\section{Threshold dose for stepwise two-photon exposure}

In stepwise two-photon exposure a first photon turns a sensitizer molecule into an intermediate of lifetime $\tau$, and a second photon converts the intermediate into a product. For a steady photon flux $F$, the dose needed to reach a fixed small amount of product is
\begin{equation}
D_0=D_\infty\left(1+\frac{1}{\sigma_2\tau F}\right).
\label{eq:result}
\end{equation}
Here $\sigma_2$ is the reaction cross-section of the second step and $D_\infty$ is the high-flux limit of $D_0$. This page derives the formula and bounds its error under the premises below.

\subsection{Premises and conventions}

\begin{enumerate}
\item Each sensitizer molecule is in the ground state, the intermediate state or the product state. The fractions of molecules in these states are $a$, $b$ and $c$, with $a+b+c=1$. At $t=0$ all molecules are in the ground state.
\item Photons are absorbed one at a time. The cross-section $\sigma_1$ is the absorption cross-section of the ground state times the yield of intermediate. Likewise, $\sigma_2$ is the absorption cross-section of the intermediate times the yield of product. An absorption that does not lead to the next state returns the molecule at once to the state it started from.
\item Without light the intermediate returns to the ground state at the rate $1/\tau$. The product is permanent.
\item The flux $F$, in photons per area and time, is constant during exposure and the same throughout the film. The dose is the number of photons per area, $D=Ft$.
\item The threshold is reached when the product fraction equals a fixed value $c_*$.
\item The threshold fraction is small, $c_*\ll1$, and $\sigma_2D_\infty\gg1$, where
\begin{equation}
D_\infty=\frac{c_*}{\sigma_1}.
\label{eq:dinf}
\end{equation}
\end{enumerate}

The last premise contains two conditions. The first keeps the loss of ground-state molecules to product small. The second makes the dose spent on building up the intermediate population small compared with the threshold dose. Both statements are proved below.

\subsection{Rate equations}

Premises 1 to 4 give
\begin{equation}
\frac{da}{dt}=-\sigma_1Fa+\frac{b}{\tau},
\label{eq:a}
\end{equation}
\begin{equation}
\frac{db}{dt}=\sigma_1Fa-kb,\qquad k=\frac1\tau+\sigma_2F,
\label{eq:b}
\end{equation}
\begin{equation}
\frac{dc}{dt}=\sigma_2Fb.
\label{eq:c}
\end{equation}
The right-hand sides add up to zero, so $a+b+c$ stays equal to 1. The rate $k$ is the total rate at which an intermediate disappears, by decay or by conversion.

It is convenient to define
\begin{equation}
x=\sigma_2\tau F,\qquad P=\frac{\sigma_2F}{k}=\frac{x}{1+x}.
\label{eq:xp}
\end{equation}
Since $\sigma_2F$ and $1/\tau$ are competing rates, $P$ is the probability that an intermediate under continued illumination is converted before it decays.

\subsection{Solution for weak depletion}

For weak depletion, set $a=1$ in (\ref{eq:b}). The resulting linear equation with $b(0)=0$ has the solution
\begin{equation}
b_1(t)=\frac{\sigma_1F}{k}\left(1-e^{-kt}\right).
\label{eq:b1}
\end{equation}
Inserting it into (\ref{eq:c}) and integrating from 0 to $t$ gives
\begin{equation}
c_1(t)=\frac{\sigma_1\sigma_2F^2}{k}\left[t-\frac{1-e^{-kt}}{k}\right].
\label{eq:c1}
\end{equation}
With $D=Ft$ and $P=\sigma_2F/k$ this becomes
\begin{equation}
c_1=\sigma_1P\left[D-\frac Fk\left(1-e^{-kt}\right)\right].
\label{eq:c1d}
\end{equation}
Setting $c_1=c_*$ and solving for the dose outside the exponential yields
\begin{equation}
D=\frac{c_*}{\sigma_1P}+\frac Fk\left(1-e^{-kt}\right).
\label{eq:transient}
\end{equation}
The second term is the build-up dose. It arises because the intermediate population starts at zero and needs a time of order $1/k$ to approach its steady value $\sigma_1F/k$.

The first term is the threshold dose with a steady intermediate population. By (\ref{eq:dinf}) and (\ref{eq:xp}),
\begin{equation}
D_0=\frac{D_\infty}{P}=D_\infty\,\frac{1+x}{x}
=D_\infty\left(1+\frac1{\sigma_2\tau F}\right),
\label{eq:derived}
\end{equation}
which is (\ref{eq:result}). The factor $1/P$ is the mean number of intermediates that must be made for each product molecule.

\subsection{Why the build-up dose can be dropped}

The build-up dose is less than $F/k$. From (\ref{eq:xp}), $F/k=P/\sigma_2$, and therefore
\begin{equation}
\frac{F/k}{D_0}=\frac{P/\sigma_2}{D_\infty/P}
=\frac{P^2}{\sigma_2D_\infty}<\frac1{\sigma_2D_\infty}.
\label{eq:buildup}
\end{equation}
The last step uses $P<1$. The bound does not contain the flux, so the condition $\sigma_2D_\infty\gg1$ covers low and high flux alike.

\subsection{Why the depletion can be dropped}

Now let $a$ vary. Up to the threshold, $c\le c_*$, because (\ref{eq:c}) makes $c$ a non-decreasing function of time. The solution of (\ref{eq:b}) with $b(0)=0$ is
\begin{equation}
b(t)=\sigma_1F\int_0^t e^{-k(t-s)}a(s)\,ds.
\label{eq:integral}
\end{equation}
Since $a\le1$, this gives $b\le b_1\le\sigma_1F/k=(\sigma_1/\sigma_2)P<\sigma_1/\sigma_2$. Hence, up to the threshold,
\begin{equation}
1-\delta\le a\le1,\qquad
\delta=c_*+\frac{\sigma_1}{\sigma_2}
=c_*\left(1+\frac1{\sigma_2D_\infty}\right).
\label{eq:delta}
\end{equation}
Premise 6 makes $\delta$ small. Putting these limits on $a$ into (\ref{eq:integral}) and then integrating (\ref{eq:c}) gives
\begin{equation}
(1-\delta)\,c_1(t)\le c(t)\le c_1(t).
\label{eq:sandwich}
\end{equation}

The two sides bound the threshold dose $D$ of the full rate equations:
\begin{itemize}
\item By (\ref{eq:c1d}), $c_1<\sigma_1PD$ for $t>0$. The threshold condition $c=c_*$ therefore requires $\sigma_1PD>c_*$, that is, $D>D_0$.
\item Also by (\ref{eq:c1d}), $c_1>\sigma_1P(D-F/k)$. At the dose $D_0/(1-\delta)+F/k$ this gives $(1-\delta)c_1>c_*$, so the threshold has been passed before that dose.
\end{itemize}
Dividing by $D_0$ and using (\ref{eq:buildup}),
\begin{equation}
1<\frac{D}{D_0}<\frac1{1-\delta}+\frac1{\sigma_2D_\infty}.
\label{eq:bound}
\end{equation}
As $c_*\to0$ and $\sigma_2D_\infty\to\infty$, the upper bound tends to 1. Formula (\ref{eq:result}) is thus the leading result at every steady flux.

\subsection{From inverse flux to reciprocity}

Reciprocity means that the threshold depends on the product $Ft$ and not on $F$ and $t$ separately. The two limits of (\ref{eq:result}) are
\begin{equation}
D_0\simeq\frac{D_\infty}{\sigma_2\tau F}\quad(x\ll1),
\qquad
D_0\simeq D_\infty\quad(x\gg1).
\label{eq:limits}
\end{equation}
At low flux most intermediates decay before a second photon converts them. The dose then varies as $1/F$ and the exposure time $D_0/F$ as $1/F^2$. At high flux nearly every intermediate is converted, and reciprocity holds.

The local exponent of the dose follows by differentiation:
\begin{equation}
\frac{d\ln D_0}{d\ln F}=-\frac1{1+x}.
\label{eq:slope}
\end{equation}
It moves from $-1$ to 0 as the flux rises. At the crossover flux $F_\times=1/(\sigma_2\tau)$ the exponent is $-1/2$ and the dose is $2D_\infty$.

Plotted against $1/F$, $D_0$ is a straight line with intercept $D_\infty$ and slope $D_\infty/(\sigma_2\tau)$. The slope divided by the intercept is $F_\times$, so a set of threshold doses yields the product $\sigma_2\tau$ but not $\sigma_2$ and $\tau$ separately.

\subsection{Full solution for comparison}

The full equations can also be solved in closed form. Differentiate (\ref{eq:c}), insert (\ref{eq:b}) with $a=1-b-c$, and replace $b$ by $(dc/dt)/(\sigma_2F)$:
\begin{equation}
\frac{d^2c}{dt^2}+(k+\sigma_1F)\frac{dc}{dt}
=\sigma_1\sigma_2F^2(1-c).
\label{eq:second}
\end{equation}
Let $p<q$ be the roots of $\lambda^2-(k+\sigma_1F)\lambda+\sigma_1\sigma_2F^2=0$. They are real and distinct because $k+\sigma_1F>(\sigma_1+\sigma_2)F\ge2F\sqrt{\sigma_1\sigma_2}$. With $c=0$ and $dc/dt=0$ at $t=0$,
\begin{equation}
c(t)=1-\frac{q\,e^{-pt}-p\,e^{-qt}}{q-p}.
\label{eq:full}
\end{equation}
Solving $c(t)=c_*$ numerically and multiplying $t$ by $F$ gives the threshold dose $D$ without the approximations of premise 6.

\subsection{Illustration: a model acridine-sensitized film}

Consider a model film with an acridine sensitizer and a long-lived intermediate, exposed at a vacuum wavelength of 405 nm. The assumed parameters are $\sigma_1=$ 0.0002 \AA$^2$, $\sigma_2=$ 1 \AA$^2$, $\tau=$ 10 ms and $c_*=$ 0.02. The results belong to this model.

The photon energy is $h\nu=hc_0/\lambda=$ 3.06 eV, where $c_0$ is the speed of light. The irradiance in the film is $I=h\nu F$, and the energy dose is $h\nu D$. From (\ref{eq:dinf}), $D_\infty=$ 100 photons per \AA$^2$, or 0.490 J/cm$^2$. The crossover irradiance is $h\nu F_\times=$ 0.490 W/cm$^2$.

The table gives the energy dose and exposure time from (\ref{eq:result}) at three irradiances. The last column compares the dose from (\ref{eq:full}) with the formula.

\begin{center}
\begin{tabular}{ccccc}
$I$ (W/cm$^2$) & $\sigma_2\tau F$ & $h\nu D_0$ (J/cm$^2$) & $D_0/F$ (s) & $D/D_0$ \\
\hline
0.05 & 0.102 & 5.30 & 106 & 1.010 \\
0.5 & 1.02 & 0.972 & 1.94 & 1.013 \\
5 & 10.2 & 0.539 & 0.108 & 1.018 \\
\end{tabular}
\end{center}

For these parameters $\sigma_2D_\infty=$ 100, and (\ref{eq:bound}) limits $D/D_0$ to values between 1 and 1.031. All three rows lie within these limits. The first tenfold rise in irradiance lowers the threshold dose by a factor of 5.46, the second by a factor of 1.80, as the exposure moves from the inverse-flux regime towards reciprocity.

Irradiance $I$ is varied in the plot of the threshold energy dose $h\nu D_0$ from (\ref{eq:result}), with $\lambda=$ 405 nm, $\sigma_1=$ 0.0002 \AA$^2$, $\sigma_2=$ 1 \AA$^2$, $\tau=$ 10 ms and $c_*=$ 0.02 held fixed. The dose follows the inverse-flux limit at low irradiance and levels off at $h\nu D_\infty$ at high irradiance. The two limits meet at the crossover irradiance $h\nu F_\times$, where the full formula gives twice $h\nu D_\infty$.

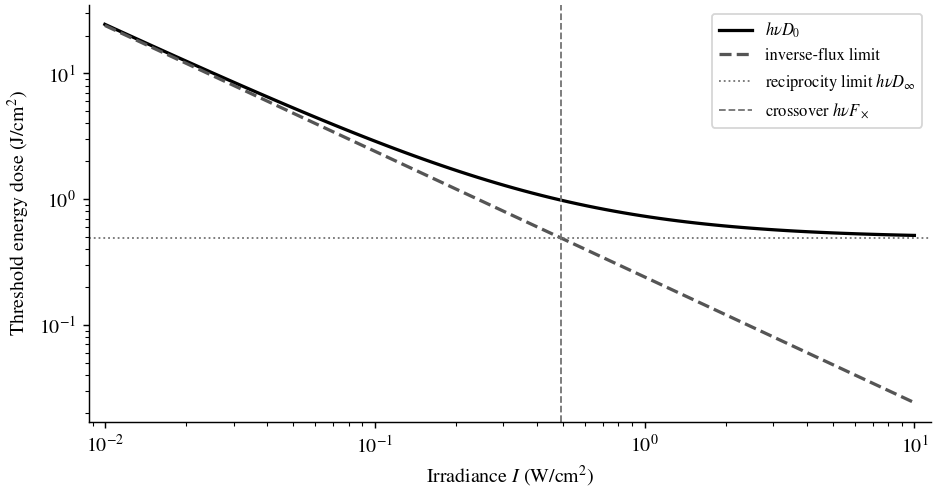

